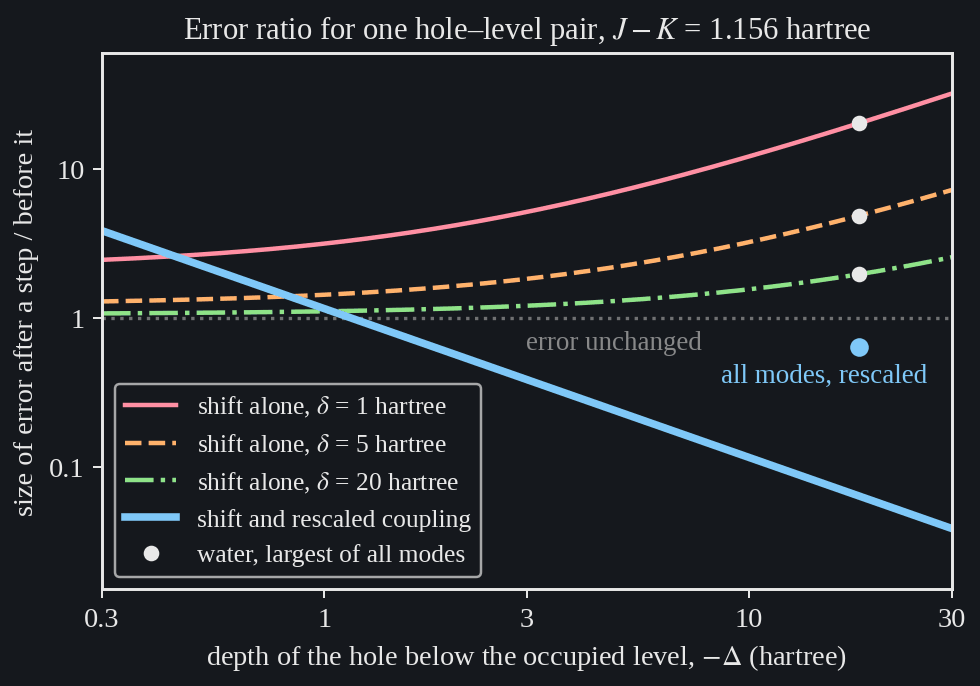

**Choosing a level shift for a core hole.** In a self-consistent calculation of a core-ionized state, an empty level lies below occupied ones and must stay empty. Raising it until it stands a margin $\delta$ above the highest occupied level secures the filling at each step. Whether a small orbital error then dies out is a separate matter: its ratio per step must lie below the dotted line.

The curves treat one isolated pair of equal spin, the hole and an occupied level, in unrestricted Hartree–Fock theory. $\Delta$ is the hole's energy minus that of the occupied level; $J$ and $K$ are the pair's Coulomb and exchange integrals, with $J-K$ held fixed.

*Shift alone.* A larger margin brings the curve down towards the dotted line, but never across it. For core-ionized water (6-31G basis), even the lowest white point means that an error roughly doubles at each step. Twenty steps multiply it by about $2^{20}\approx10^6$, as long as it remains small.

*Shift and rescaled coupling.* Multiplying the hole–level coupling by $\delta/\Delta$ restores the true, negative gap in the orbital correction. The margin cancels, so one blue line serves every $\delta$. What remains is the response of the electron repulsion, with ratio $(J-K)/|\Delta|$. Depth therefore helps, and the pair converges only to the right of the point where the blue line meets the dotted one. For a shallower hole, none of the settings drawn will do.

*Setting for water.* Use rescaling with a modest margin; 1 hartree converges from the neutral molecule's orbitals. Take the number of steps from the separate blue point, which includes all orbital rotations, and not from the line beneath it. If the ratio is $r$, a millionfold reduction takes $6/|\log_{10}r|$ steps: about 31 from the point, against 5 from the line. The slowest error thus lies outside the isolated-pair picture, and for another molecule the all-mode ratio must be checked anew.